\section*{Screened Raman response of two pair levels}

\paragraph{One level.} Set $\hbar=1$. Level $j$ comprises the states $\mathbf k\uparrow$ and $-\mathbf k\downarrow$, with total occupation $n_j$, energy $\xi_j$ from the Fermi level and a fixed real gap $\Delta_j$. On the full and empty states, $n_j-1=\sigma_z$ and $H_j=\xi_j\sigma_z+\Delta_j\sigma_x$, with eigenvalues $\pm E_j=\pm\sqrt{\xi_j^2+\Delta_j^2}$. The two singly occupied states have zero energy. Light adds $-f\rho_\gamma$, where $\rho_\gamma=\sum_j\gamma_jn_j$ has real Raman vertices $\gamma_j$. The response is $\chi=\delta\langle\rho_\gamma\rangle/f$ at $z=\omega+i0$. In equilibrium at temperature $T$, the fluctuation--dissipation theorem makes the scattering at energy loss $\omega>0$ proportional to $\operatorname{Im}\chi/(1-e^{-\omega/k_BT})$.

\emph{Predict: where does a level absorb, and does it need a gap?}

The transition at $2E_j$ has a matrix element of magnitude $|\Delta_j|/E_j$, which vanishes without a gap. The thermal populations differ by $\tanh(E_j/2k_BT)$, so Kubo's formula gives the level's density response
\begin{equation}
\lambda_j=\frac{A_j}{4E_j^2-z^2},\qquad A_j=\frac{4\Delta_j^2}{E_j}\tanh\frac{E_j}{2k_BT}.
\end{equation}
For vertices $a,b$ define $\chi_{ab}=\sum_ja_jb_j\lambda_j$.

\paragraph{Screening.} Treat the Coulomb interaction as a self-consistent potential $V\delta n$, with $\delta n=\sum_j\delta n_j$. Then $\delta n_j=\lambda_j(\gamma_jf-V\delta n)$.

\emph{Predict: what survives as $V\to\infty$, the long-wavelength Coulomb limit?}

Summing gives $\delta n=\chi_{\gamma1}f/(1+V\chi_{11})\to0$, and
\begin{equation}\label{eq:screened}
\chi=\chi_{\gamma\gamma}-\frac{V\chi_{\gamma1}^2}{1+V\chi_{11}}
\;\longrightarrow\;\chi_{\rm sc}=\chi_{\gamma\gamma}-\frac{\chi_{\gamma1}^2}{\chi_{11}}.
\end{equation}
A constant vertex gives zero, and so does a single level. The smallest model that scatters has two levels, which exchange charge:
\begin{equation}\label{eq:two}
\chi_{\rm sc}=(\gamma_1-\gamma_2)^2\frac{\lambda_1\lambda_2}{\lambda_1+\lambda_2}
=\frac{A_1A_2}{A_1+A_2}\,\frac{(\gamma_1-\gamma_2)^2}{\Omega^2-z^2},
\end{equation}
where $\Omega^2=4(A_1E_2^2+A_2E_1^2)/(A_1+A_2)$.

\paragraph{Numbers.} Take $T=0$ and $\xi_j=0$, and assume $\Delta_1=20$ meV, $\Delta_2=5$ meV, $\gamma_1=2$, $\gamma_2=1$. Define a line's weight $W$ by its contribution $\pi W\delta(\omega-\omega_{\rm line})$ to $\operatorname{Im}\chi$. Unscreened, the lines lie at 40 and 10 meV, with weights $\gamma_1^2$ and $\gamma_2^2$.

\emph{Predict: do both lines survive screening?}

Equation~\eqref{eq:two} has a single positive pole. With $A_j=4\Delta_j$,
\begin{equation}
\Omega=2\sqrt{\Delta_1\Delta_2}=20\ \text{meV},\qquad
W=(\gamma_1-\gamma_2)^2\frac{\sqrt{\Delta_1\Delta_2}}{\Delta_1+\Delta_2}=0.400.
\end{equation}
For equal gaps instead, $\chi_{\rm sc}=\chi_{11}(\gamma_1-\gamma_2)^2/4$. The factor multiplying $\chi_{11}$ is the variance of the two vertices, here 0.25.

\paragraph{The general statement.} Take a continuum with constant density of states $N(0)$ per spin, and let $\gamma_{\mathbf k}$ and $\Delta_{\mathbf k}$ depend on direction alone.

\emph{Predict: what replaces the sharp lines?}

For $\omega>2|\Delta|$, $\int d\xi\,\delta(\omega-2E)=\omega/\sqrt{\omega^2-4\Delta^2}$. Hence
\begin{equation}\label{eq:continuum}
\operatorname{Im}\chi_{\gamma\gamma}=4\pi N(0)\left\langle\frac{\gamma_{\mathbf k}^2\Delta_{\mathbf k}^2\,\Theta(\omega-2|\Delta_{\mathbf k}|)}{\omega\sqrt{\omega^2-4\Delta_{\mathbf k}^2}}\right\rangle\tanh\frac{\omega}{4k_BT},
\end{equation}
with $\Theta$ the step function and brackets denoting the Fermi-surface average. Equation~\eqref{eq:screened} holds for any number of levels. An isotropic gap gives $\chi_{ab}=\langle ab\rangle\chi_{11}$, so
\begin{equation}
\chi_{\rm sc}=\left(\langle\gamma^2\rangle-\langle\gamma\rangle^2\right)\chi_{11},
\end{equation}
the variance found with two levels.

\paragraph{A model cuprate layer.} Assume a circular Fermi surface, $\Delta=\Delta_0\cos2\phi$ and $T=0$, with $\gamma=\cos2\phi$ in $B_{1g}$ and $\gamma=\sin2\phi$ in $B_{2g}$.

\emph{Predict: are these channels screened, and which dominates at low frequency?}

A quarter turn reverses either vertex and preserves $\Delta^2$, so $\chi_{\gamma1}=0$ and neither is screened. For $x=\omega/2\Delta_0<1$, substituting $\cos2\phi=x\sin\theta$ in Eq.~\eqref{eq:continuum} gives
\begin{equation}
\operatorname{Im}\chi_{\rm sc}=2N(0)\,x\int_0^{\pi/2}\frac{\gamma^2\sin^2\theta\,d\theta}{\sqrt{1-x^2\sin^2\theta}}.
\end{equation}
Here $\gamma^2=x^2\sin^2\theta$ in $B_{1g}$ and $1-x^2\sin^2\theta$ in $B_{2g}$. As $x\to0$,
\begin{equation}
\operatorname{Im}\chi_{B_{1g}}\simeq\frac{3\pi}{8}N(0)\,x^3,\qquad
\operatorname{Im}\chi_{B_{2g}}\simeq\frac{\pi}{2}N(0)\,x.
\end{equation}
The $B_{1g}$ vertex vanishes at the gap nodes, which costs two powers of $\omega$.

How far up in frequency does $B_{2g}$ dominate? The plot shows Eq.~\eqref{eq:continuum} for both channels, with $\Delta=\Delta_0\cos2\phi$ and $T=0$, together with the two low-frequency laws on logarithmic axes. The linear $B_{2g}$ response lies above the cubic $B_{1g}$ response over most of the range $x<1$; $B_{1g}$ overtakes it on approaching $\omega=2\Delta_0$ and peaks there, since its vertex is largest at the gap maxima, where the $B_{2g}$ vertex vanishes.

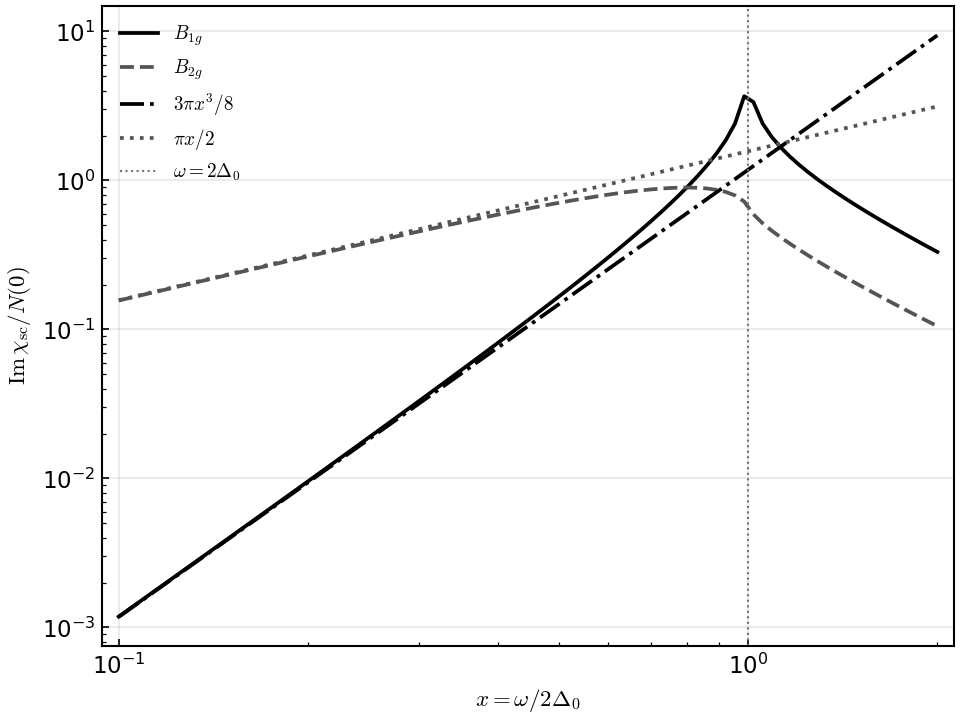

